# Criticality theorem for linear statistical timing

## 1. Premises and the claim

A block of logic has $n\ge 2$ paths. The delay of path $i$ is

$$D_i=m_i+\sum_{k=1}^{K}a_{ik}X_k ,\qquad i=1,\dots,n .$$

Here $m_i$ is the mean delay, and the $X_k$ are independent Gaussian variables with mean 0 and variance 1. Each $X_k$ stands for one source of variation, such as device strength or wire resistance. The sensitivity $a_{ik}$ is the delay that path $i$ gains when $X_k$ rises by one standard deviation. The $X_k$ are pure numbers, so $m_i$ and $a_{ik}$ are both times. A variation that belongs to one path alone enters as a factor $X_k$ whose sensitivity is zero on every other path.

Two further premises are used:

- **Distinct sensitivities.** For $i\ne j$, the rows $(a_{i1},\dots,a_{iK})$ and $(a_{j1},\dots,a_{jK})$ differ in at least one entry.
- **Fixed sensitivities.** When a mean $m_i$ is varied, all $a_{ik}$ and all other means stay fixed.

The block delay is $M=\max_i D_i$. The **criticality** of path $i$ is the probability that it is the longest:

$$T_i=P\big(D_i>D_j\ \text{for all } j\ne i\big).$$

The theorem says

$$\sum_i T_i=1,\qquad \frac{\partial E[M]}{\partial m_i}=T_i,\qquad \operatorname{cov}(M,X_k)=\sum_i T_i\,a_{ik}.$$

The same $n$ probabilities thus give the first-order response of the mean block delay to changes in the path means and, together with the sensitivities, its covariance with each source of variation.

## 2. Ties have probability zero

**Predict.** The definition of $T_i$ uses a strict inequality. What has to be shown before the $T_i$ can sum to one?

*Answer.* Some path is longest in every outcome, so the sum can fall short of one through ties alone. Take two paths $i\ne j$. Their difference is

$$D_i-D_j=(m_i-m_j)+\sum_k(a_{ik}-a_{jk})X_k .$$

A sum of independent Gaussian variables is Gaussian, and the variances add:

$$\theta_{ij}^2=\operatorname{var}(D_i-D_j)=\sum_k(a_{ik}-a_{jk})^2 .$$

By the premise of distinct sensitivities, $\theta_{ij}>0$. A Gaussian variable of positive variance has a density, so it takes the value zero with probability zero. There are finitely many pairs, so the probability that any pair ties is zero as well. Apart from a set of probability zero, each outcome has one longest path, and therefore

$$\sum_i T_i=1 .$$

## 3. The derivative of the mean

First, $E[M]$ exists, because $|M|\le\sum_i|D_i|$ and each $|D_i|$ has a finite mean.

Pick a path $i$ and gather its rivals into $R_i=\max_{j\ne i}D_j$. Then $M=\max(D_i,R_i)$. Change $m_i$ by a small amount $h\neq0$. This changes $D_i$ to $D_i+h$ and leaves $R_i$ alone. The difference quotient for one outcome is

$$q_h=\frac{\max(D_i+h,R_i)-\max(D_i,R_i)}{h}.$$

**Predict.** Hold one outcome fixed and let $h\to0$. Which values can $q_h$ approach?

*Answer.* There are two cases without a tie.

- If $D_i>R_i$, then for $|h|<D_i-R_i$ path $i$ stays longest. The numerator is $h$ and $q_h=1$.
- If $D_i<R_i$, then for $|h|<R_i-D_i$ the rival stays longest. The numerator is 0 and $q_h=0$.

So, with probability one, $q_h$ tends to the indicator of the event "path $i$ is longest".

**Predict.** The limit holds outcome by outcome. What permits taking it inside the expectation?

*Answer.* A bound that does not depend on $h$. Moving one argument of a maximum by $h$ moves the maximum by at most $|h|$, so $|q_h|\le1$. The dominated convergence theorem then gives

$$\frac{\partial E[M]}{\partial m_i}=\lim_{h\to0}E[q_h]=P(D_i>R_i)=T_i .$$

This proves the second claim.

## 4. The covariance with a source of variation

Since $E[X_k]=0$,

$$\operatorname{cov}(M,X_k)=E[MX_k]-E[M]\,E[X_k]=E[MX_k].$$

This expectation is finite, because $M$ and $X_k$ both have finite second moments and the Cauchy–Schwarz inequality applies.

Freeze all factors except $X_k$, and call the free one $x$. The block delay becomes a function of one variable,

$$g(x)=\max_i\,(b_i+a_{ik}x),\qquad b_i=m_i+\sum_{l\ne k}a_{il}X_l .$$

A maximum of finitely many straight lines is continuous and consists of finitely many straight pieces. Let $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ be the standard normal density. It obeys $\varphi'(x)=-x\,\varphi(x)$.

**Predict.** The quantity needed is $\int x\,g(x)\,\varphi(x)\,dx$. How does the identity for $\varphi'$ help?

*Answer.* It turns the factor $x$ into a derivative, which integration by parts moves onto $g$. On a piece from $u$ to $v$,

$$\int_u^v x\,g\,\varphi\,dx=-\int_u^v g\,\varphi'\,dx=g(u)\varphi(u)-g(v)\varphi(v)+\int_u^v g'\,\varphi\,dx .$$

Add the pieces. At each interior corner the end term of the left piece cancels the starting term of the right piece, because $g$ is continuous there. At $x\to\pm\infty$ the function $g$ grows at most linearly while $\varphi$ falls as a Gaussian, so those terms vanish. What remains is

$$\int_{-\infty}^{\infty}x\,g(x)\,\varphi(x)\,dx=\int_{-\infty}^{\infty}g'(x)\,\varphi(x)\,dx .$$

**Predict.** What is $g'(x)$ at a point where path $i$ is strictly longest?

*Answer.* All delays are continuous in $x$, so path $i$ stays longest in a neighbourhood of the point. There $g(x)=b_i+a_{ik}x$, and the slope is $a_{ik}$.

Now average over the frozen factors. Fubini's theorem allows this, since $MX_k$ is integrable and the slopes are bounded by $\max_i|a_{ik}|$. Ties carry no probability, and path $i$ is longest, giving slope $a_{ik}$, with probability $T_i$:

$$\operatorname{cov}(M,X_k)=E\!\left[\frac{\partial M}{\partial X_k}\right]=\sum_i T_i\,a_{ik}.$$

This proves the third claim. We abbreviate the result as $c_k=\sum_iT_ia_{ik}$.

## 5. A rehearsal with three paths and one factor

Measure delays in some unit of time, and let

$$D_1=-X,\qquad D_2=b,\qquad D_3=2X,\qquad b>0 .$$

**Predict.** For which values of $X$ is each path longest?

*Answer.* Path 1 wins for $X<-b$, path 2 for $-b<X<b/2$, and path 3 for $X>b/2$. With the standard normal distribution function $\Phi$,

$$T_1=\Phi(-b),\qquad T_2=\Phi(b/2)-\Phi(-b),\qquad T_3=\Phi(-b/2).$$

Since $\Phi(b/2)+\Phi(-b/2)=1$, these sum to one. The theorem predicts

$$\operatorname{cov}(M,X)=-T_1+2T_3 .$$

To check this directly, use two integrals that follow from $\varphi'=-x\varphi$:

$$\int_t^\infty x^2\varphi\,dx=t\,\varphi(t)+\Phi(-t),\qquad \int_u^v x\,\varphi\,dx=\varphi(u)-\varphi(v).$$

The three regions contribute

$$-\big[b\,\varphi(b)+\Phi(-b)\big],\qquad b\big[\varphi(b)-\varphi(b/2)\big],\qquad 2\Big[\tfrac b2\varphi(b/2)+\Phi(-b/2)\Big].$$

In the sum, the terms with $\varphi(b)$ cancel, and so do those with $\varphi(b/2)$. These are the corner terms of Section 4. The remainder is $-\Phi(-b)+2\Phi(-b/2)$, as predicted.

## 6. What the covariances provide

**Predict.** Suppose the block delay is to be replaced by a linear form $\beta_0+\sum_k\beta_kX_k$. Which coefficients minimise the mean square error?

*Answer.* Expand the error, using the independence and unit variance of the $X_k$:

$$E\Big[\big(M-\beta_0-\sum_k\beta_kX_k\big)^2\Big]=\operatorname{var}(M)+(E[M]-\beta_0)^2-2\sum_k\beta_kc_k+\sum_k\beta_k^2 .$$

Completing the squares gives

$$\operatorname{var}(M)-\sum_kc_k^2+(E[M]-\beta_0)^2+\sum_k(\beta_k-c_k)^2 .$$

The minimum lies at $\beta_0=E[M]$ and $\beta_k=c_k$. The best linear form therefore has sensitivities that are averages of the path sensitivities, weighted by criticality. The variance it leaves unexplained is

$$V_{\rm res}=\operatorname{var}(M)-\sum_kc_k^2 .$$

## 7. Two paths with arbitrary means

For $n=2$ write $\delta=m_1-m_2$ and $\theta=\theta_{12}$. Then $D_1-D_2=\delta+\theta Z$, where $Z$ is a standard normal variable. Path 1 is longest when $Z>-\delta/\theta$, so

$$T_1=\Phi(\delta/\theta),\qquad T_2=\Phi(-\delta/\theta).$$

The maximum is $M=D_2+\max(\delta+\theta Z,0)$, and its mean is

$$E[M]=m_2+\int_{-\delta/\theta}^{\infty}(\delta+\theta z)\,\varphi(z)\,dz
=m_2+\delta\,\Phi(\delta/\theta)+\theta\,\varphi(\delta/\theta).$$

**Predict.** Differentiate with respect to $m_1$. Three terms appear. What should survive?

*Answer.* With $u=\delta/\theta$,

$$\frac{\partial E[M]}{\partial m_1}=\Phi(u)+u\,\varphi(u)+\varphi'(u)=\Phi(u)=T_1 ,$$

because $\varphi'(u)=-u\varphi(u)$. The closed form agrees with the theorem.

## 8. Two equal paths with different sensitivities

Now let $m_1=m_2=m$, while the sensitivities still differ. Then $\delta=0$ and $T_1=T_2=\tfrac12$, even if the two paths have unequal variances. The theorem gives

$$c_k=\frac{a_{1k}+a_{2k}}2 .$$

**Predict.** A maximum of two numbers can be written with their average and their difference. What does this reveal about the part of $M$ that the linear form misses?

*Answer.* Use $\max(p,q)=\tfrac12(p+q)+\tfrac12|p-q|$:

$$M=m+\sum_kc_kX_k+\frac\theta2|Z| .$$

For a standard normal variable, $E|Z|=\sqrt{2/\pi}$ and $E[Z^2]=1$. Hence

$$E[M]=m+\frac{\theta}{\sqrt{2\pi}} .$$

Subtracting the best linear form of Section 6 leaves $\tfrac\theta2\big(|Z|-\sqrt{2/\pi}\big)$, whose variance is

$$V_{\rm res}=\frac{\theta^2}{4}\Big(1-\frac2\pi\Big).$$

By the definition of $V_{\rm res}$, the total variance is

$$\operatorname{var}(M)=\sum_kc_k^2+V_{\rm res}.$$

The mean penalty and the unexplained variance both depend on the sensitivities through $\theta$, the standard deviation of the delay difference.

## 9. Numerical illustration

Consider a model block with two paths. Path 1 is dominated by its gates and path 2 by a long wire. The factor $X_d$ describes devices and $X_w$ describes wires, each signed so that a positive value slows both paths. All entries below are assumed parameters of the model.

| | mean (ps) | device sensitivity (ps) | wire sensitivity (ps) |
|---|---|---|---|
| path 1 | 100 | 8 | 2 |
| path 2 | 100 | 3 | 7 |

**Predict.** Before calculating, decide whether the mean block delay equals the common path mean.

*Answer.* It exceeds that mean by $\theta/\sqrt{2\pi}$. The sensitivity differences give

$$\theta=\sqrt{(a_{1d}-a_{2d})^2+(a_{1w}-a_{2w})^2},$$

which is 7.07 ps. The penalty is 2.82 ps, and the mean block delay is 102.82 ps.

Each path has criticality $\tfrac12$, so the covariances are

- with the device factor: $c_d=\tfrac12(a_{1d}+a_{2d})$, or 5.50 ps;
- with the wire factor: $c_w=\tfrac12(a_{1w}+a_{2w})$, or 4.50 ps.

The linear part contributes a variance $c_d^2+c_w^2$ of 50.5 ps², and the remainder $V_{\rm res}$ is 4.54 ps². The linear form thus accounts for 91.7 percent of the variance of $M$. The standard deviation of the block delay is 7.42 ps. The separate paths have standard deviations of 8.25 ps and 7.62 ps, so the maximum spreads less than either path in this model.

**Predict.** A redesign shortens the mean of path 1 by 1 ps and leaves its sensitivities unchanged. How much does the mean block delay fall?

*Answer.* The derivative $T_1=\tfrac12$ forecasts a fall of 0.500 ps. The closed form of Section 7, with $\delta$ equal to minus the cut, gives a new mean of 102.35 ps, a fall of 0.472 ps. The fall is smaller than the forecast because $T_1=\Phi(\delta/\theta)$ decreases while path 1 is being shortened. Shortening both paths by the same 1 ps shifts every delay equally, and the mean block delay then falls by the full 1 ps, in agreement with $T_1+T_2=1$.

The fall of the mean block delay levels off towards the original penalty $\theta/\sqrt{2\pi}$, 2.82 ps, while the forecast with fixed $T_1=\tfrac12$ keeps rising in a straight line. Both are plotted against the cut in the mean of path 1, with the mean of path 2 held at 100 ps and all sensitivities as in the table. The two curves touch only for small cuts, where the derivative applies.

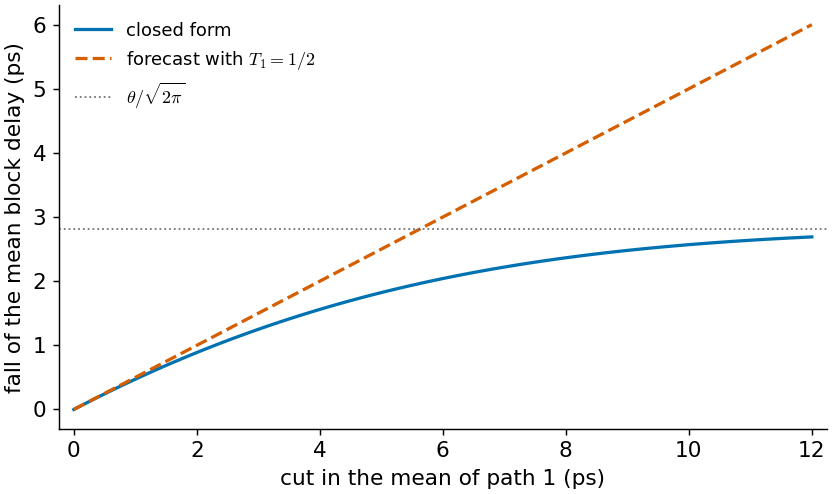

